OXIDANT UNDER A MASK: PENETRATION LENGTH IN A PAD OXIDE
Problems with solutions

Conventions used throughout

A pad oxide of uniform thickness d lies between silicon and a mask. The coordinate x runs along the oxide from the mask edge (x = 0) inwards; y runs downwards from the mask (y = 0) to the silicon (y = d). Nothing varies along the edge. C(x, y) is the number of oxidant molecules per volume of oxide, D their diffusivity, and k the surface rate constant, so that silicon consumes k C(x, d) molecules per area and time.

Premises: the mask is rigid and impermeable; D and k are positive constants; the oxide is at rest; the strip is long enough to be treated as endless; the edge is held at C(0, y) = C₀. The thickness d is frozen, and Problem 6 tests this premise.

Abbreviations: β = kd/D and θ = qd, both without unit.

PROBLEM 1. The separated solutions

(a) State the equation and the boundary conditions for the steady oxidant field.
(b) Find the separated solutions that vanish for x → ∞, and the condition on q.

Solution

(a) The flux is −D∇C. In the steady state no oxidant accumulates inside the oxide, so

∂²C/∂x² + ∂²C/∂y² = 0.

No flux crosses the mask, and the flux that reaches the silicon is consumed there:

∂C/∂y = 0 at y = 0,
−D ∂C/∂y = kC at y = d.

(b) Put C = X(x)Y(y). Then Y″ = −λY and X″ = λX with a constant λ. The conditions on Y are self-adjoint, so λ is real and Y can be chosen real. Multiply Y″ = −λY by Y and integrate by parts from 0 to d:

λ ∫Y² dy = ∫(Y′)² dy + (k/D) Y(d)².

The right side is positive: it could vanish only for a constant Y with Y(d) = 0, which is Y = 0. Hence λ = q² with q > 0. The solution that vanishes for x → ∞ is X = exp(−qx), and Y′(0) = 0 selects Y = cos(qy). Therefore

C ∝ cos(qy) exp(−qx).

At the silicon, Dq sin(qd) = k cos(qd). Here cos(qd) cannot vanish, since sin(qd) would then have to vanish too. Division gives

qd tan(qd) = kd/D, or θ tan θ = β.

PROBLEM 2. The roots

(a) Show where the positive roots of θ tan θ = β lie.
(b) Derive two lower bounds on the length L = 1/q₁ that belongs to the lowest root.

Solution

(a) Since β > 0, a root needs tan θ > 0. This confines θ to the intervals from (n − 1)π to (n − 1)π + π/2, with n = 1, 2, 3, … On each of them the derivative

d(θ tan θ)/dθ = tan θ + θ/cos²θ

is positive, and θ tan θ rises from 0 to infinity. Each interval therefore holds one root θₙ. The lowest one obeys 0 < θ₁ < π/2, and the second obeys π < θ₂ < 3π/2.

(b) From θ₁ < π/2 follows L = d/θ₁ > 2d/π. From tan θ > θ on the first interval follows β > θ₁², hence L > d/√β = √(Dd/k). Thus

L > 2d/π and L > √(Dd/k).

For any ratio k/D, the penetration length exceeds the larger of these two lengths.

PROBLEM 3. Why the lowest root sets the penetration

(a) Expand the field for the edge condition C(0, y) = C₀.
(b) Find the concentration at the silicon and show that its local decay length tends to L from below.

Solution

(a) Let Yₙ = cos(θₙy/d). For two different roots, the equations for Yₘ and Yₙ give

(qₘ² − qₙ²) ∫YₘYₙ dy = [YₘYₙ′ − YₙYₘ′] taken from 0 to d.

The bracket vanishes at y = 0 because both derivatives vanish, and at y = d because Y′ = −(k/D)Y for both functions. The Yₙ are thus orthogonal, and by the Sturm–Liouville theorem they are complete. With s = y/d the integrals needed are

∫₀¹ cos(θₙs) ds = sin θₙ/θₙ,
∫₀¹ cos²(θₙs) ds = 1/2 + sin(2θₙ)/(4θₙ).

Their quotient is the coefficient aₙ = 4 sin θₙ/(2θₙ + sin 2θₙ), and

C(x, y) = C₀ Σ aₙ cos(θₙy/d) exp(−θₙx/d).

(b) At y = d, for x > 0,

C(x, d) = C₀ Σ Bₙ exp(−qₙx), Bₙ = aₙ cos θₙ = 2 sin 2θₙ/(2θₙ + sin 2θₙ).

Because tan θₙ > 0, also sin 2θₙ > 0, so every Bₙ is positive. Because sin 2θₙ < 2θₙ, every Bₙ is less than 1.

Define the local decay length as ℓ(x) = C/(−∂C/∂x) at the silicon:

ℓ(x) = Σ Bₙ exp(−qₙx) / Σ qₙBₙ exp(−qₙx).

Every qₙ with n ≥ 2 exceeds q₁, so the denominator exceeds q₁ times the numerator, and ℓ(x) < 1/q₁ = L. The second term is smaller than the first by a factor proportional to exp[−(q₂ − q₁)x], with q₂ − q₁ > π/(2d) by Problem 2. As x grows, the first term therefore prevails and ℓ(x) → L.

The sum of all higher terms has a simple bound. With Bₙ < 1 and θₙ > (n − 1)π, a geometric series gives

Σ (n ≥ 2) Bₙ exp(−qₙx) < 1/[exp(πx/d) − 1].

The oxidation rate at the silicon is kC(x, d), so it has the same lateral decay.

PROBLEM 4. Slow and fast reaction

Find L for β → 0 and for β → ∞, each with its first correction.

Solution

Slow reaction, β → 0. The lowest root tends to 0, where tan θ = θ + θ³/3 + … Then

β = θ² + θ⁴/3 + …, so θ² = β − β²/3 + …

and L = d/θ becomes

L = √(Dd/k) · [1 + kd/(6D) + …].

In this limit cos(θy/d) → 1 throughout the thickness: the lowest mode is uniform in depth.

Fast reaction, β → ∞. The lowest root tends to π/2. Put θ = π/2 − ε. Then tan θ = cot ε = 1/ε + …, and the root condition becomes

(π/2 − ε)/ε = β to this order, so ε = (π/2)/(1 + β) and θ = (π/2) β/(1 + β).

Hence, to first order in 1/β,

L = (2d/π)(1 + 1/β) = (2/π)(d + D/k).

The leading term is 2d/π. In this limit cos θ → 0: the lowest mode vanishes at the silicon relative to its value at the mask.

PROBLEM 5. Dependence on pad thickness

With D and k fixed, find the local exponent m = d(ln L)/d(ln d), and its range.

Solution

From L = d/θ and β ∝ d,

m = 1 − d(ln θ)/d(ln β).

The root condition β = θ tan θ gives dβ/dθ = tan θ + θ/cos²θ, so

d(ln θ)/d(ln β) = (β/θ)/(dβ/dθ) = tan θ/(tan θ + θ/cos²θ) = sin 2θ/(2θ + sin 2θ).

Therefore

m = 2θ/(2θ + sin 2θ).

For 0 < θ < π/2 we have 0 < sin 2θ < 2θ, hence 1/2 < m < 1. The lower end belongs to slow reaction, where L ∝ √d, and the upper end to fast reaction, where L ∝ d. Halving the pad thickness multiplies L by a factor between 1/2 and 1/√2.

PROBLEM 6. Time to reach the steady field

The pad contains no oxidant at t = 0, when the edge is brought to C₀.
(a) Show that the deviation from the steady field decays at least as fast as exp(−t/τ) in root mean square, with τ = L²/D.
(b) One volume of new oxide takes up N oxidant molecules per unit volume. Bound the oxide produced per area during τ.

Solution

(a) The deviation w = C − C(steady) obeys ∂w/∂t = D∇²w. It vanishes at x = 0 and for x → ∞, and satisfies the same conditions as C at the mask and the silicon. Multiply by w and integrate over the strip:

½ d/dt ∬w² dx dy = −D ∬[(∂w/∂x)² + (∂w/∂y)²] dx dy − k ∫w(x, d)² dx.

Drop the term with ∂w/∂x, which is not positive. At each x, expand w in the functions Yₙ. The identity of Problem 1 and the orthogonality of Problem 3 then give

∫(∂w/∂y)² dy + (k/D) w(x, d)² ≥ q₁² ∫w² dy.

So ½ d/dt ∬w² ≤ −Dq₁² ∬w², and the square root of ∬w² falls at least as fast as exp(−Dq₁²t). The time constant is τ = 1/(Dq₁²) = L²/D.

(b) By the maximum principle C ≤ C₀, so the oxide volume produced per area and time is at most kC₀/N. During τ this gives at most

g = (kC₀/N) L²/D = d (C₀/N) β/θ₁² = d (C₀/N) tan θ₁/θ₁.

The frozen thickness is consistent with a steady field if g is small compared with d.

PROBLEM 7. A 50 nm pad oxide in steam at 950 °C

Treat the pad as a model system with assumed parameters for this temperature: D = 5 × 10⁻¹⁰ cm²/s, k = 2.5 × 10⁻⁵ cm/s and C₀/N = 7 × 10⁻⁴. Find
(a) the penetration length and its two limiting forms;
(b) the distance at which the oxidation rate at the silicon is 1/10 of its edge value kC₀;
(c) the effect of halving the pad thickness;
(d) the time window in which the steady field and the frozen thickness hold together.

Solution

(a) The ratio D/k is 200 nm, so β = kd/D = 0.250. The lowest root of θ tan θ = β is θ₁ = 0.4801, and

L = d/θ₁ = 104.1 nm.

The limiting forms give

slow reaction: √(Dd/k) = 100.0 nm,
fast reaction: 2d/π = 31.83 nm.

Both lie below L, as Problem 2 requires. The slow form is the nearer one, and L exceeds it by 4.1 percent. With its first correction the slow form becomes √(Dd/k)(1 + β/6) = 104.2 nm, which differs from L by less than one part in a thousand.

L stays above both limiting forms, following the slow form in thin pads and approaching the fast form in thick ones, when the three lengths are plotted against the pad thickness d with D = 5 × 10⁻¹⁰ cm²/s and k = 2.5 × 10⁻⁵ cm/s held fixed. The limiting forms cross at d = 493 nm, and around this thickness L lies clearly above both.

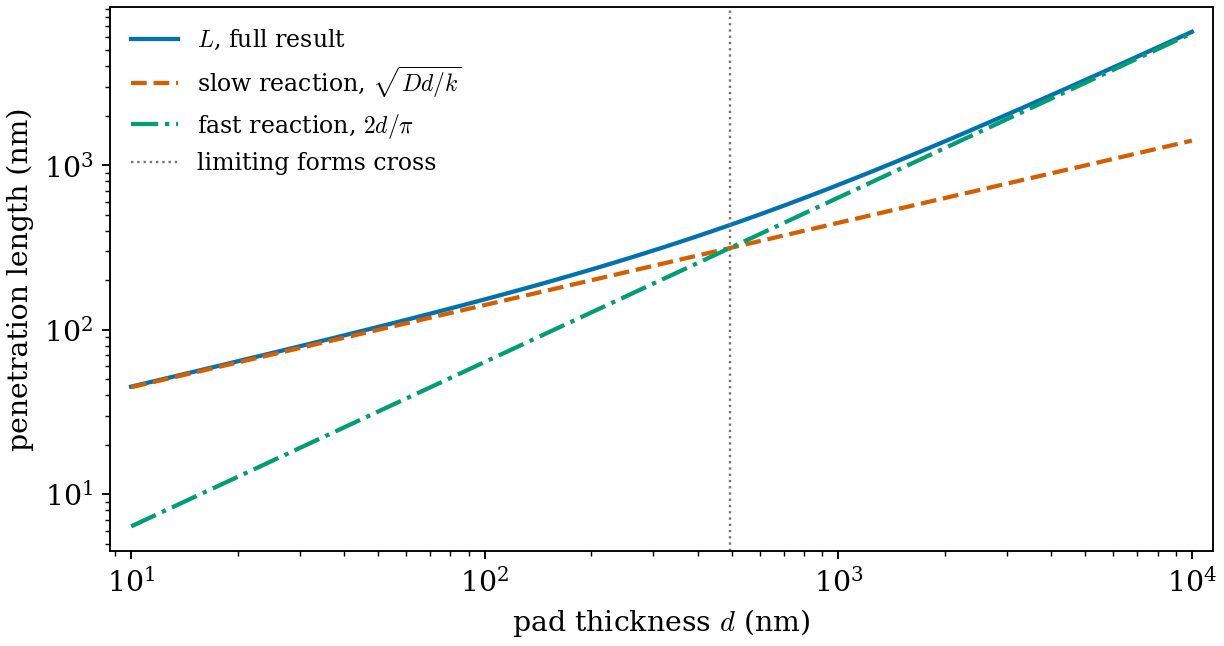

(b) The amplitude of the lowest mode at the silicon is B₁ = 2 sin 2θ₁/(2θ₁ + sin 2θ₁) = 0.921. Setting B₁ exp(−x/L) = 1/10 gives

x = L ln(10B₁) = 231 nm.

By the bound of Problem 3, the higher modes add less than 4.9 × 10⁻⁷ to the ratio 1/10 at this distance.

(c) The local exponent is m = 2θ₁/(2θ₁ + sin 2θ₁) = 0.540. For a pad of 25 nm, β is halved, the lowest root is 0.3464, and L = 72.2 nm. The length is multiplied by 0.693, which lies between 1/2 and 1/√2.

(d) The relaxation time is τ = L²/D = 0.217 s. The oxide produced per area in this time is at most g = 0.038 nm, less than a thousandth of d. After 10τ = 2.17 s the deviation from the steady field has fallen, in root mean square, to at most 4.5 × 10⁻⁵ of its initial value.

At the largest rate kC₀/N, the oxide produced reaches d/10 after

t = d/(10kC₀/N) = 28.6 s.

Between 10τ and this time, the field is steady to the stated degree and the oxide produced stays below a tenth of the pad thickness.

Result for the model pad: away from the edge, the oxidation rate under the mask decays as exp(−x/L) with L = 104 nm, under the premises of a rigid impermeable mask, constant D and k, and a frozen pad thickness.